# Overlap limit of a uniform grating coupler

A long uniform grating radiates a field whose amplitude falls exponentially along the chip, while the mode of a single-mode fibre is modelled as a Gaussian. The two shapes differ, and the difference sets an upper limit to the fraction of the upward radiation that the fibre mode can accept. For a field $e^{-ax}$ that starts at $x=0$ and a Gaussian of field radius $w$, the limit is 80.1 per cent. It is reached at $aw=$ 0.684, with the Gaussian centred 0.731 $w$ from the start of the grating.

## Premises and conventions

The guided wave travels towards $+x$ and meets the first grating line at $x=0$. The following premises are used.

1. The grating is uniform and extends over all $x>0$. Nothing is radiated from $x<0$, and no guided wave returns from the far end.
2. One diffraction order carries the upward radiation. The field is scalar, with the same polarisation as the fibre mode, and it is averaged over a grating period.
3. In the grating plane the radiated field is a product of a function of $x$ and a function of the transverse coordinate $y$. The same holds for the fibre mode.
4. The power crossing the plane per unit area is proportional to $|E|^2$, with the same constant for both fields.
5. The fibre mode has a Gaussian amplitude in $x$, with constant width and flat phase fronts over its footprint. There are no reflections at the fibre.

The field radius $w$ is the distance in the grating plane at which the Gaussian amplitude has fallen to $1/e$ of its peak, so that the intensity has fallen to $1/e^2$. The constant $a$ is the decay constant of the amplitude. The guided power therefore decays with the constant $2a$.

The overlap $\eta$ is the fraction of the upward radiated power that enters the fibre mode. Power radiated downwards is not counted in it.

## The radiated field

Since every period is the same, the guided power $P$ loses the same fraction in each equal length:

$$
\frac{dP}{dx}=-2aP,\qquad P(x)=P(0)\,e^{-2ax}.
$$

A fixed share of the lost power goes upwards. The upward power per unit length is thus proportional to $e^{-2ax}$, and the amplitude is proportional to $e^{-ax}$. The guided wave also gives successive periods a constant phase step, so the retained diffraction order has a phase $k_x x$ that is linear in $x$.

Normalised to unit power along $x$, the radiated amplitude is

$$
f(x)=\sqrt{2a}\,e^{-ax}\quad(x>0),\qquad f(x)=0\quad(x<0),
$$

because $\int_0^\infty 2a\,e^{-2ax}\,dx=1$. The normalised Gaussian centred at $x_0$ is

$$
g(x)=\left(\frac{2}{\pi w^2}\right)^{1/4}e^{-(x-x_0)^2/w^2},
$$

because $\int_{-\infty}^{\infty}e^{-2(x-x_0)^2/w^2}\,dx=w\sqrt{\pi/2}$.

## Reduction to one real integral

Write the radiated field as a multiple of the fibre mode plus a remainder orthogonal to it. The power in the fibre mode is then the squared modulus of the projection. By premise 3 the projection is a product of an $x$ factor and a $y$ factor:

$$
\eta=\eta_x\eta_y,\qquad
\eta_x=\left|\int_0^\infty f(x)\,g(x)\,e^{i\varphi(x)}\,dx\right|^2 .
$$

Here $\varphi(x)$ is the phase difference between the two fields. The Cauchy–Schwarz inequality gives $\eta_y\le1$, with equality when the normalised $y$ profiles agree up to a constant phase. Since $f$ and $g$ are not negative,

$$
\left|\int_0^\infty fg\,e^{i\varphi}\,dx\right|\le\int_0^\infty fg\,dx .
$$

Equality holds when $\varphi$ is constant, which means that the fibre is tilted to match the phase slope $k_x$. An upper limit for matched phases and matched $y$ profiles is therefore an upper limit for all the others. From here on, $\eta$ denotes this matched value,

$$
\eta=\left(\int_0^\infty f(x)\,g(x)\,dx\right)^2 .
$$

## Evaluation of the overlap

Measure lengths in units of $w$ with

$$
t=\frac{x}{w},\qquad p=aw,\qquad u=\frac{x_0}{w}.
$$

The prefactors of $f$ and $g$, squared, give $2a\sqrt{2/\pi}/w$. The element $dx=w\,dt$ contributes $w^2$ after squaring. Hence

$$
\eta=2p\sqrt{\frac{2}{\pi}}\left(\int_0^\infty e^{-pt-(t-u)^2}\,dt\right)^2 .
$$

Completing the square in the exponent gives

$$
pt+(t-u)^2=\left(t-u+\frac p2\right)^2+pu-\frac{p^2}{4}.
$$

The shifted variable $t-u+p/2$ starts at

$$
s=\frac p2-u .
$$

Define the Gaussian tail integral

$$
J(s)=\int_s^\infty e^{-v^2}\,dv=\frac{\sqrt\pi}{2}\,\operatorname{erfc}(s).
$$

The integral over $t$ is then $e^{p^2/4-pu}J(s)$, and

$$
\eta=2\sqrt{\frac2\pi}\;p\,e^{p^2/2-2pu}\,J(s)^2 .
$$

For the maximisation it is convenient to use $p$ and $s$ as the independent variables. Every pair with $p>0$ and real $s$ corresponds to one pair $(p,u)$, through $u=p/2-s$. The exponent becomes $p^2/2-2p(p/2-s)=-p^2/2+2sp$, so that

$$
\ln\eta=\ln\!\left(2\sqrt{\frac2\pi}\right)+\ln p-\frac{p^2}{2}+2sp+2\ln J(s).
$$

## First maximisation: the place of the Gaussian

Hold $s$ fixed and vary $p$. The first two derivatives are

$$
\frac{\partial\ln\eta}{\partial p}=\frac1p-p+2s,\qquad
\frac{\partial^2\ln\eta}{\partial p^2}=-\frac1{p^2}-1<0 .
$$

The first derivative decreases from $+\infty$ to $-\infty$ as $p$ runs over the positive numbers. There is one maximum for each $s$, at

$$
p-\frac1p=2s,\qquad p=q(s)=s+\sqrt{s^2+1}.
$$

Inserting $s=(p-1/p)/2$ in $u=p/2-s$ gives

$$
u=\frac1{2p},\qquad x_0=\frac1{2a}.
$$

This position has a direct meaning. The centroid of the radiated power is

$$
\int_0^\infty x\,2a\,e^{-2ax}\,dx=\frac1{2a}.
$$

At the joint optimum the Gaussian is therefore centred on the centroid of the radiated power.

## Second maximisation: the strength of the grating

Let $M(s)$ be the value of $\ln\eta$ at $p=q(s)$. Its derivative contains no term from $dq/ds$, since $\partial\ln\eta/\partial p$ vanishes there. With $J'(s)=-e^{-s^2}$,

$$
M'(s)=2q-\frac{2e^{-s^2}}{J}=\frac{2q}{J}\,\phi(s),\qquad
\phi(s)=J(s)-\frac{e^{-s^2}}{q(s)} .
$$

The factor $2q/J$ is positive, so the sign of $M'$ is the sign of $\phi$. To find it, differentiate:

$$
\phi'(s)=e^{-s^2}\left(-1+\frac{2s}{q}+\frac{q'}{q^2}\right).
$$

The relation $q-1/q=2s$ gives $2s/q=1-1/q^2$. Differentiating the same relation gives $q'(1+1/q^2)=2$, or $q'=2q^2/(q^2+1)$. Therefore

$$
\phi'(s)=e^{-s^2}\left(\frac{2}{q^2+1}-\frac1{q^2}\right)
=e^{-s^2}\,\frac{q^2-1}{q^2(q^2+1)} .
$$

The function $q$ increases with $s$ and equals 1 at $s=0$. Two cases follow.

- **For $s>0$**, $q>1$ and $\phi$ increases. As $s\to\infty$ both terms of $\phi$ tend to zero. Hence $\phi<0$ for all $s\ge0$.
- **For $s<0$**, $q<1$ and $\phi$ decreases with increasing $s$. As $s\to-\infty$, $J\to\sqrt\pi$, while $e^{-s^2}/q=e^{-s^2}(\sqrt{s^2+1}-s)\to0$. Thus $\phi$ falls from $\sqrt\pi$ to the negative value $\phi(0)=\sqrt\pi/2-1$.

It follows that $\phi$ has one zero $s_*$, that $s_*<0$, and that $M$ rises before $s_*$ and falls after it. For every $p$ and $s$,

$$
\eta(p,s)\le\eta(q(s),s)\le\eta(q(s_*),s_*).
$$

The stationary point is thus the global maximum, and its value $p_*=q(s_*)$ is less than 1.

The condition $\phi=0$ is an equation for $p_*$ alone:

$$
\frac{\sqrt\pi}{2}\,p_*\operatorname{erfc}(s_*)=e^{-s_*^2},\qquad
s_*=\frac12\left(p_*-\frac1{p_*}\right).
$$

Its numerical solution in $0<p<1$ is

$p_*=$ 0.6838, $\quad s_*=$ −0.3893, $\quad u_*=1/(2p_*)=$ 0.7312.

## The limiting value

At the maximum, $J(s_*)=e^{-s_*^2}/p_*$. Substitution in the overlap gives

$$
\eta_{\max}=2\sqrt{\frac2\pi}\,\frac1{p_*}\,
\exp\!\left(-\frac{p_*^2}{2}+2p_*s_*-2s_*^2\right).
$$

The relation between $s_*$ and $p_*$ supplies

$$
2p_*s_*=p_*^2-1,\qquad 2s_*^2=\frac{p_*^2}{2}-1+\frac1{2p_*^2}.
$$

In the exponent the terms in $p_*^2$ cancel, as do the constants, and $-1/(2p_*^2)$ remains. The limit is

$$
\boxed{\;\eta_{\max}=2\sqrt{\frac2\pi}\;\frac{e^{-1/(2p_*^2)}}{p_*}\;}
$$

with the value 0.8010. The radius $w$ has dropped out. Changing the size of the Gaussian changes the required decay constant $a=p_*/w$ and the position $x_0=u_*w$, but leaves the limit unchanged.

The overlap $\eta$ is plotted against the position $u=x_0/w$ of the Gaussian for three fixed grating strengths, $p=p_*/2$, $p_*$ and $2p_*$, with $p_*=$ 0.684. Only the curve for $p_*$ touches the limit 0.801, at $u_*=$ 0.731. The weaker and the stronger grating both stay below it at every position, and the peak lies closer to the grating start the stronger the grating is.

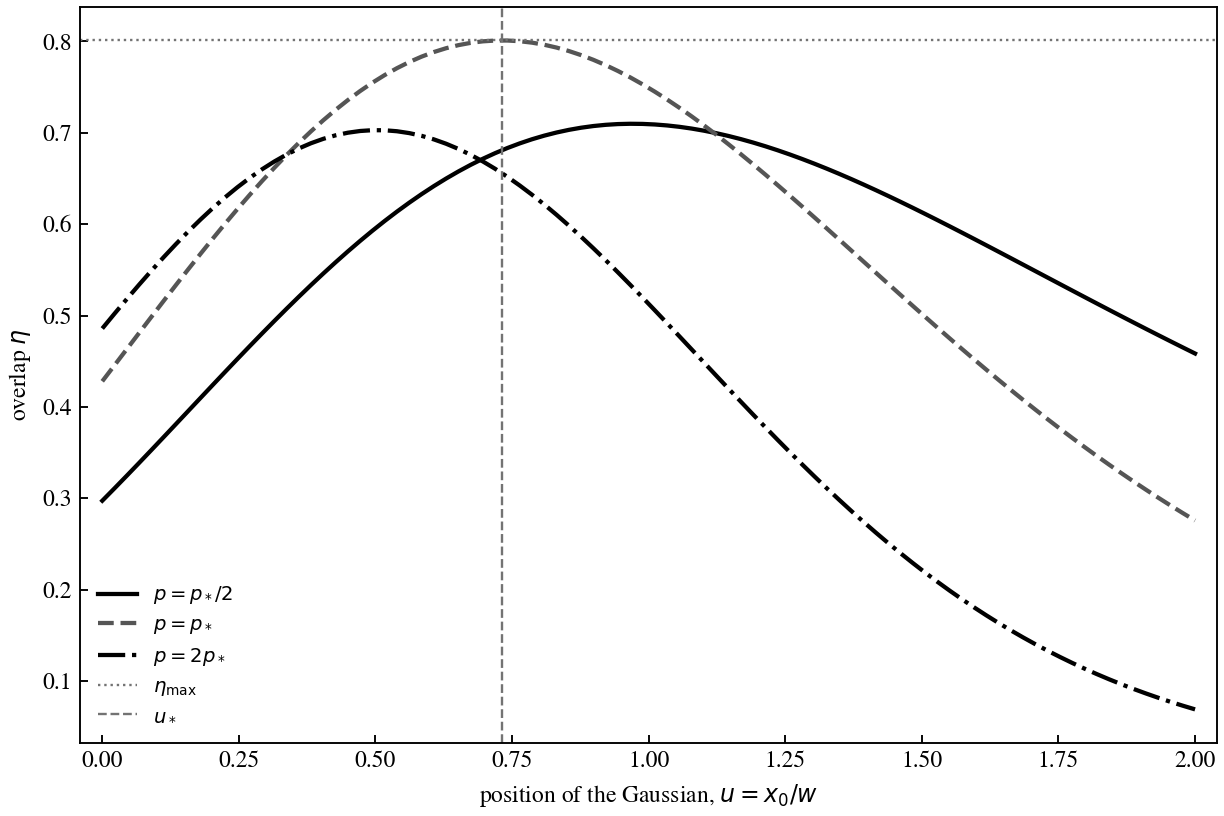

## Tolerance near the optimum

The second derivatives show how the overlap falls when the grating strength or the fibre position departs from its best value. Put $H(s)=e^{-s^2}/J(s)$, so that $d\ln J/ds=-H$. Differentiation gives

$$
H'=H(H-2s).
$$

At the optimum $H=p_*$ and $p_*-2s_*=1/p_*$, hence $H'=1$. To second order in the departures $\delta p$ and $\delta s$,

$$
\ln\frac{\eta}{\eta_{\max}}\simeq
-\frac12\left(1+\frac1{p_*^2}\right)\delta p^2+2\,\delta p\,\delta s-\delta s^2 .
$$

Since $\delta s=\delta p/2-\delta u$, this becomes

$$
\ln\frac{\eta}{\eta_{\max}}\simeq
-\left(\frac1{2p_*^2}-\frac14\right)\delta p^2-\delta p\,\delta u-\delta u^2 .
$$

For a grating of the best strength, a displacement $\delta x_0$ of the fibre along $x$ therefore gives

$$
\eta\simeq\eta_{\max}\,e^{-(\delta x_0/w)^2}.
$$

If the strength is wrong by $\delta p$, the quadratic form is largest at $\delta u=-\delta p/2$. A stronger grating thus requires the fibre to move towards the grating start. After this correction the remaining loss is

$$
\ln\frac{\eta}{\eta_{\max}}\simeq-\frac{1-p_*^2}{2}\left(\frac{\delta p}{p_*}\right)^2 .
$$

## A grating of finite length

Suppose that the grating ends at $x=L$, with unchanged $a$ and no reflection from its end. The overlap integral then stops at $t=\ell=L/w$, where the shifted variable equals $s+\ell$. The tail integral $J(s)$ is replaced by $J(s)-J(s+\ell)$, and

$$
\eta_L=\eta\left(1-\frac{J(s+\ell)}{J(s)}\right)^2 .
$$

Here $\eta_L$ is the power entering the fibre mode divided by the upward power of the infinitely long grating. It is less than $\eta$ for every finite $L$, as $0<J(s+\ell)<J(s)$. The guided power that remains at the end is the fraction $e^{-2aL}$.

## Numerical illustration: a silicon grating at 1310 nm

A model silicon grating operates at a vacuum wavelength $\lambda=$ 1310 nm and faces a fibre in air with mode radius $w_0=$ 4.6 µm. The guided wave in the grating has an assumed effective index $n=$ 2.6, and the fibre axis has an assumed tilt $\theta=$ 10° from the normal, towards $+x$.

**Footprint.** A point at distance $x-x_0$ from the beam centre, measured in the grating plane, lies at distance $(x-x_0)\cos\theta$ from the fibre axis. The field radius in the plane is therefore

$$
w=\frac{w_0}{\cos\theta},
$$

which is 4.67 µm.

**Period.** The first diffraction order has the phase slope $k_x=2\pi n/\lambda-2\pi/\Lambda$, where $\Lambda$ is the period. The tilted fibre mode has the slope $2\pi\sin\theta/\lambda$. Equating the two gives

$$
\Lambda=\frac{\lambda}{n-\sin\theta},
$$

or 540 nm. Order $m$ has $k_x\lambda/2\pi=n-m\lambda/\Lambda$, and it propagates in air when the modulus of this number is below 1. The number is 2.6 for $m=0$ and −2.25 for $m=2$. Orders $m<0$ lie above the first value and orders $m>2$ below the second. The order $m=1$ is thus the one that radiates into air, as premise 2 requires.

**Strength and position.** The optimum conditions give

| Quantity | Formula | Value |
|---|---|---|
| Amplitude decay constant | $a=p_*/w$ | 0.146 µm⁻¹ |
| Power decay length | $1/(2a)$ | 3.42 µm |
| Fibre centre from grating start | $x_0=1/(2a)$ | 3.42 µm |
| Guided power lost per period | $1-e^{-2a\Lambda}$ | 14.6 per cent |
| Overlap limit | $\eta_{\max}$ | 80.1 per cent |

**Displacement.** If the fibre is moved by 1 µm along $+x$ from its best position, the full overlap formula gives 76.7 per cent. The quadratic expression gives 76.5 per cent.

**Finite length.** With 20 periods the grating is 10.8 µm long. The fraction 4.24 per cent of the guided power remains at its end, and $\eta_L$ is 79.4 per cent. In this model, matched phases and matched transverse profiles leave the fibre mode with at most 80.1 per cent of the upward power, and the finite length lowers the collected share to 79.4 per cent of the upward power of the infinitely long grating.